# Read disturb of an SRAM cell in subthreshold

The cell has six transistors. Each of its two storage nodes is tied to ground by an n-channel driver, to the supply $V_{DD}$ by a p-channel pull-up, and to a bitline by an n-channel access transistor. The driver and pull-up of each node have their gates on the opposite node, and both access gates are on the wordline. During a read, the wordline and both bitlines are held at $V_{DD}$. An access transistor then feeds current into the node that stores the low level. The steady voltage $\Delta V$ to which this node rises is the read-disturb voltage.

The thermal voltage is $v_T=k_BT/q$, with $q$ the elementary charge. Unless a problem says otherwise, the n-channel bodies are at ground and the p-channel bodies at $V_{DD}$. Voltages and currents are mean values, without noise.

## Problem 1. At the current law: which voltages does the slope factor divide?

An n-channel transistor of width $W$ and length $L$ has gate, source and drain voltages $V_G$, $V_S$ and $V_D$, all measured from the body. Find its current from these premises:

- The channel is in weak inversion: the gate is below the threshold $V_{th}$, and the charge of the electrons is left out of the electrostatics.
- The surface potential $\psi_s$ is uniform along the channel and independent of $V_S$ and $V_D$. It follows the gate through a capacitive divider, $d\psi_s=dV_G/n$. The slope factor $n=1+C_{dep}/C_{ox}$ is constant, with $C_{dep}$ and $C_{ox}$ the depletion and oxide capacitances per area.
- The electrons obey Boltzmann statistics and have a constant diffusion coefficient $D$. At each end of the channel they are in equilibrium with the adjoining contact.
- No current flows through the gate or into the body.

**Solution.** Raising the gate by $dV_G$ lowers the conduction band edge at the surface by $q\,dV_G/n$. Raising a contact by $V$ lowers its Fermi level by the full $qV$. The electron density depends exponentially on the distance between these two levels, so the sheet density next to a contact at voltage $V$ is

$$N(V)=N_T\exp\left[\frac{V_G-V_{th}}{nv_T}-\frac{V}{v_T}\right].$$

The constant $N_T$ is the value of this expression at $V_G=V_{th}$ and $V=0$.

A uniform surface potential drives no drift current. The steady diffusion current is the same at every point of the channel, so the density varies linearly between the ends. The current from drain to source is $I=qDW\,[N(V_S)-N(V_D)]/L$, or

$$I=I_0\,e^{V_G/nv_T}\left(e^{-V_S/v_T}-e^{-V_D/v_T}\right). \tag{1}$$

Its prefactor is

$$I_0=I_T\,e^{-V_{th}/nv_T},\qquad I_T=\frac{qDWN_T}{L}. \tag{2}$$

Equation (1) is the bulk-referenced law. The slope factor divides the gate voltage, which acts through the capacitive divider. It does not divide the source and drain voltages, which set the Fermi levels directly.

## Problem 2. At the current balance: why is there a closed form?

Let the driver and the access transistor of the low node obey (1) with the same $n$ and with prefactors $I_{0d}$ and $I_{0a}$. Define $r=I_{0d}/I_{0a}$. Hold the opposite node at $V_{DD}$, and leave out the pull-up of the low node, whose gate is then at its source voltage. Find $\Delta V$ and the read current.

**Solution.** For a node voltage $V$, write

$$v=\frac{V}{v_T},\qquad u=\frac{V_{DD}}{v_T},\qquad \varepsilon=e^{-u},\qquad A=I_{0a}\,e^{u/n}.$$

The access transistor has its source on the node and its drain on the bitline. The driver has its source at ground and its drain on the node. Both gates are at $V_{DD}$, so (1) gives

$$I_a=A\left(e^{-v}-\varepsilon\right),\qquad I_d=rA\left(1-e^{-v}\right). \tag{3}$$

In the steady state $I_a=I_d$. The common factor $A$ cancels, and with it goes every explicit appearance of $n$. What remains is linear in $e^{-v}$:

$$e^{-v}-\varepsilon=r\left(1-e^{-v}\right),\qquad e^{-v}=\frac{r+\varepsilon}{1+r}.$$

Taking the logarithm gives the read-disturb voltage,

$$\boxed{\;\Delta V=v_T\ln\frac{1+r}{r+e^{-V_{DD}/v_T}}\;} \tag{4}$$

The quantity $e^{-v}$ is the weighted mean of its value at ground, 1, and its value at the bitline, $\varepsilon$, with weights $r$ and 1. Hence $0<\Delta V<V_{DD}$ for every positive $r$ and $V_{DD}$. The solution is unique because the equation is linear.

Inserting it into either current of (3) gives

$$I_{read}=A\,\frac{r}{1+r}\,(1-\varepsilon). \tag{5}$$

The factor $e^{u/n}$, which cancels from the voltage, therefore remains in the current.

## Problem 3. At the limit: how large must the supply be?

Find the limit of (4) for large supply, bound the error made by using it, and find the behaviour for small supply.

**Solution.** Letting $\varepsilon\to0$ at fixed $r$ gives

$$\boxed{\;\Delta V_\infty=v_T\ln\left(1+\frac1r\right)\;} \tag{6}$$

This contains neither the supply nor the slope factor. Since it rests on (1), the supply has to stay below the thresholds while being large compared with $v_T$.

Subtracting (4) from (6), and using $\ln(1+x)<x$ for $x>0$, gives

$$0<\Delta V_\infty-\Delta V=v_T\ln\left(1+\frac{\varepsilon}{r}\right)<\frac{v_T\,\varepsilon}{r}. \tag{7}$$

Thus (6) is an upper bound on (4). Because $\ln(1+1/r)>1/(1+r)$, the error as a fraction of $\Delta V_\infty$ is below $\varepsilon(1+1/r)$. For $r\ge1$ it is below $2e^{-V_{DD}/v_T}$, so $V_{DD}\gg v_T$ suffices. For a weak driver, $r<1$, the bound is small when $\varepsilon\ll r$.

Differentiating (4) at fixed $r$ gives

$$\frac{\partial\,\Delta V}{\partial V_{DD}}=\frac{\varepsilon}{r+\varepsilon}.$$

At zero supply the slope is $1/(1+r)$. For $V_{DD}\ll v_T$ the pair is therefore a resistive divider, $\Delta V\approx V_{DD}/(1+r)$. At large supply the slope decays as $e^{-V_{DD}/v_T}$: the access transistor saturates, meaning that its drain term $\varepsilon$ drops out of (3).

By (3) and (5), the driver carries the fraction $(1-\varepsilon)/(1+r)$ of its saturation current $rA$. At large supply this fraction tends to $1/(1+r)$, which is at most $1/2$ for $r\ge1$ and close to 1 for $r\ll1$.

## Problem 4. At "independent of the slope factor": what does the body contribute?

Rewrite (1) in terms of $V_{GS}=V_G-V_S$ and $V_{DS}=V_D-V_S$. Then find how the balance changes if the body of the access transistor is tied to the low node instead of ground.

**Solution.** The exponent obeys $V_G/n-V_S=[V_{GS}-(n-1)V_S]/n$, so

$$I=I_0\exp\left[\frac{V_{GS}-(n-1)V_S}{nv_T}\right]\left(1-e^{-V_{DS}/v_T}\right).$$

Seen from the source, the threshold is raised by $(n-1)V_S$. This is the body effect, and (1) already contains it. In the cell it acts on the access transistor, whose source rises with the node, while the driver's source stays at ground.

With the access body tied to the node, this shift is absent and the balance becomes

$$r\left(1-e^{-v}\right)=e^{-v/n}\left(1-e^{v-u}\right). \tag{8}$$

The right side equals the former $e^{-v}-\varepsilon$ multiplied by $e^{v(1-1/n)}$, a factor greater than 1 for $n>1$ and $v>0$. Between $v=0$ and $v=u$ the left side rises and the right side falls. The root of (8) therefore lies above the value (4).

The root now depends on $n$. For $\varepsilon\to0$ and $n=1$ it is $\ln(1+1/r)$. For $n=2$, multiplying (8) by $e^{v/2}$ gives $2r\sinh(v/2)=1$, so $v=2\,\mathrm{arsinh}(1/2r)$. The absence of $n$ from (4) thus rests on the common body of the two transistors.

## Problem 5. At the symbol $r$: what does it contain?

Keep (1) and the grounded bodies. Allow slope factors $n_d$ and $n_a$, an opposite node at $V_H$, a wordline at $V_{WL}$ and a bitline at $V_{BL}$. Generalize (4). Then, under the premises of Problem 2, find how a threshold difference enters.

**Solution.** Each current keeps the form (3), with its own gate factor. Dividing the balance by the prefactor and gate factor of the access transistor gives

$$\Delta V=v_T\ln\frac{1+r_{\rm eff}}{r_{\rm eff}+e^{-V_{BL}/v_T}},\qquad r_{\rm eff}=r\exp\left(\frac{V_H}{n_dv_T}-\frac{V_{WL}}{n_av_T}\right).$$

Lowering the wordline raises $r_{\rm eff}$ and reduces the disturb. A sagging opposite node lowers $r_{\rm eff}$ and increases it. With both gates at $V_{DD}$ but unequal slope factors, $r_{\rm eff}=r\exp[u(1/n_d-1/n_a)]$, and the supply remains in the result even when $\varepsilon$ is dropped.

Return to equal slope factors. Let $\theta=V_{th,d}-V_{th,a}$ be the excess of the driver's threshold, and let $r_0=I_{Td}/I_{Ta}$. Equation (2) gives

$$r=r_0\,e^{-\theta/nv_T}. \tag{9}$$

For equal $D$ and $N_T$, the number $r_0$ is the ratio of the two values of $W/L$. The prefactor ratio $r$ equals this geometric ratio when the thresholds match. Otherwise $n$ and $T$ enter through (9), so the independence of $n$ in (6) is a statement at fixed $r$.

From (6), $\partial\Delta V_\infty/\partial r=-v_T/[r(1+r)]$. The chain rule with (9), at constant $r_0$ and $n$, gives

$$\frac{\partial\,\Delta V_\infty}{\partial\theta}=\frac{1}{n(1+r)},\qquad \frac{\partial\,\Delta V_\infty}{\partial T}=\frac{k_B}{q}\left[\ln\left(1+\frac1r\right)-\frac{\theta}{nv_T(1+r)}\right]. \tag{10}$$

For matched thresholds $\Delta V_\infty$ is proportional to $T$. For $\theta>0$ the second term in the bracket opposes the first, because cooling then weakens the driver relative to the access transistor.

## Problem 6. At the word "rises": can the node overshoot?

Give the low node a constant capacitance $C$ to ground and none to the wordline. Starting from $V=0$, switch the wordline to $V_{DD}$ at $t=0$. Find $V(t)$ under the premises of Problem 2.

**Solution.** Charge conservation and (3) give

$$Cv_T\frac{dv}{dt}=A\left[(1+r)e^{-v}-(r+\varepsilon)\right].$$

Multiplying by $y=e^{v}$ makes the equation linear:

$$Cv_T\frac{dy}{dt}=A\left[(1+r)-(r+\varepsilon)\,y\right].$$

With $y(0)=1$ and $y_\infty=(1+r)/(r+\varepsilon)$, the solution is

$$V(t)=v_T\ln\left[y_\infty-(y_\infty-1)e^{-t/\tau}\right],\qquad \tau=\frac{Cv_T}{A(r+\varepsilon)}. \tag{11}$$

The bracket increases monotonically to $y_\infty$. The node therefore approaches (4) from below, and (4) bounds the disturb for a read of any duration. Half of $\Delta V$ is reached when $y=\sqrt{y_\infty}$, at the time

$$t_{1/2}=\tau\ln\left(1+y_\infty^{-1/2}\right).$$

## Problem 7. At "opposite node at $V_{DD}$": does it stay there?

Restore all six transistors and let the high node sag to $V_{DD}-wv_T$. The pull-ups obey (1) with voltages measured downward from $V_{DD}$, the same $n>1$, and the prefactor $pI_{0a}$. Both halves of the cell are identical, and each node has the capacitance $C$. Find the steady state, its leading departure from (4), and a condition under which the read does not flip the cell.

**Solution.** Put $\eta=e^{-u/n}$. In units of $A$, the net current into the low node is access plus pull-up minus driver:

$$f=e^{-v}-\varepsilon+p\eta\,e^{w/n}\left(1-\varepsilon e^{v}\right)-re^{-w/n}\left(1-e^{-v}\right).$$

The net current out of the high node is driver minus pull-up minus access:

$$g=r\eta\,e^{v/n}\left(1-\varepsilon e^{w}\right)-pe^{-v/n}\left(1-e^{-w}\right)-\varepsilon\left(e^{w}-1\right).$$

A steady state $(v_*,w_*)$ has $f=g=0$. With $z=e^w$, $P=pe^{-v/n}$ and $Q=r\eta e^{v/n}$, the condition $g=0$ becomes

$$\varepsilon(1+Q)z^2+(P-Q-\varepsilon)z-P=0. \tag{12}$$

The product of the two roots is negative, so one root is positive. It gives $w$ as a function of $v$, and $f=0$ is then one equation for $v_*$.

Now expand to first order in $\eta$ at fixed $r$ and $p$. Since $\varepsilon=\eta^n$ is of higher order, it drops out of the corrections. The condition $g=0$ reduces to $Pw=Q$, to be evaluated at $e^v=1+1/r$. At that point $\partial f/\partial v=-r$ and $\partial f/\partial w=r/[n(1+r)]$, and the pull-up adds $p\eta$ to $f$. Hence

$$w_*\approx\frac{r\eta}{p}\left(1+\frac1r\right)^{2/n},\qquad v_*-\frac{\Delta V}{v_T}\approx\frac{p\eta}{r}+\frac{w_*}{n(1+r)}. \tag{13}$$

Both terms raise the low node. The first is the leakage of its own pull-up, and the second is the loss of gate voltage on its driver. They scale as $e^{-V_{DD}/nv_T}$ and so decay more slowly with supply than the difference (7).

The nodes move according to $Cv_T\,dv/dt=Af$ and $Cv_T\,dw/dt=Ag$. For node voltages between the rails, differentiation term by term shows $\partial f/\partial w>0$ and $\partial g/\partial v>0$. Consider the rectangle $0\le v\le v_*$, $0\le w\le w_*$. On its edge $v=v_*$ we have $f\le f(v_*,w_*)=0$, and on its edge $w=w_*$ likewise $g\le0$. On the edge $v=0$ we have $f>0$, and on the edge $w=0$ we have $g>0$.

No trajectory can therefore leave the rectangle. A cell that starts at the rails, $v=w=0$, keeps its low node below its high node throughout the read if

$$v_*+w_*<u. \tag{14}$$

## Problem 8. A silicon cell at 0.25 V and 233 K

The cell has $r$ = 3.

(a) Find the read-disturb voltage and the error of the large-supply form.

(b) Describe the transistors by a model with an assumed depletion width of 20 nm and an assumed oxide capacitance of 10 fF/µm². Assume also a threshold magnitude of 0.45 V for all six, $I_T$ = 200 nA for the access transistors, $C$ = 1 fF and $p$ = 0.5. Find the read current, the rise time and the effect of tying the access body to the node.

(c) Raise the threshold of the low node's driver by an assumed 40 mV or 80 mV. Compare with 300 K at the same $r_0$ and $n$.

(d) For matched thresholds, test the premises of Problem 2 against the six-transistor solution.

**Solution.** (a) The thermal voltage is 20.08 mV, so $u$ = 12.45 and $\varepsilon$ = 3.91 × 10⁻⁶. Equation (4) gives

$\Delta V$ = **5.776 mV**,

which is 2.3 % of the supply. By (7), the large-supply form (6) exceeds this by 26 nV, a fraction 4.5 × 10⁻⁶ of its own value. These numbers follow from $T$, $V_{DD}$ and $r$, with no material constant.

The supply $V_{DD}$ is varied in the figure, which shows (4) on logarithmic axes at fixed $r$ = 3 and $T$ = 233 K. Well below $v_T$ the disturb follows the resistive divider $V_{DD}/(1+r)$, and well above $v_T$ it levels off at $\Delta V_\infty$ = 5.78 mV. The two limits cross at a supply of 23.1 mV, so the cell at 0.25 V lies far out on the plateau.

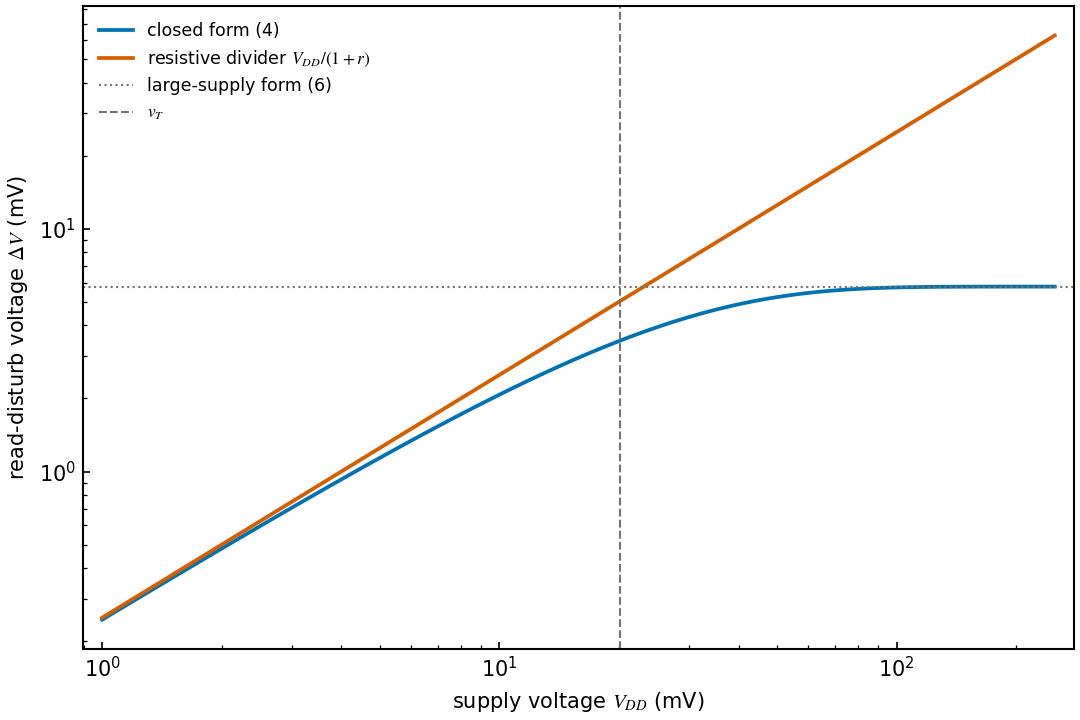

(b) The compiled static dielectric constant of silicon is 11.7 (Ioffe Institute, 300 K), which the model takes as independent of temperature. The permittivity divided by the depletion width gives $C_{dep}$ = 5.18 fF/µm², so $n$ = 1.52. The results from here on belong to the model.

The supply is below threshold, and the largest electron density in a channel is $N/N_T=e^{(V_{DD}-V_{th})/nv_T}$ = 0.0014. Multiplying by $I_T$ gives $A$ = 0.283 nA, and (5) gives a read current of 0.212 nA. From (11), $\tau$ = 23.7 ns, and the node is halfway to $\Delta V$ after 14.8 ns.

With the access body tied to the node, the root of (8) is 6.34 mV. This lies 9.7 % above the value for a grounded body.

(c) With matched thresholds $r_0$ = 3, and by (10) the disturb initially grows by 0.165 mV per millivolt of $\theta$. For finite $\theta$, equations (9) and (4) give:

| $\theta$ (mV) | $r$ at 233 K | $\Delta V$ at 233 K (mV) | $r$ at 300 K | $\Delta V$ at 300 K (mV) |
|---|---|---|---|---|
| 0 | 3 | 5.78 | 3 | 7.44 |
| 40 | 0.808 | 16.2 | 1.08 | 16.9 |
| 80 | 0.217 | 34.6 | 0.391 | 32.8 |

Cooling lowers the disturb in the first two rows and raises it in the last. There the threshold term of the temperature derivative in (10) outweighs the logarithm at both temperatures.

(d) Here $\eta$ = 2.74 × 10⁻⁴. Solving $f=0$ with the positive root of (12) puts the high node 48.3 µV below the supply and the low node at 5.785 mV. The low node thus lies 8.88 µV above (4). The first-order formulas (13) give 48.2 µV for the sag and 8.86 µV for the shift.

The sum $v_*+w_*$ = 0.291 is below $u$, so (14) holds and the model cell keeps its bit during the read. Freeing the opposite node and restoring the pull-ups changes the disturb by 0.15 %. To within that fraction, the low node of the cell at 0.25 V and 233 K rises to $v_T\ln(1+1/r)$ = **5.78 mV**.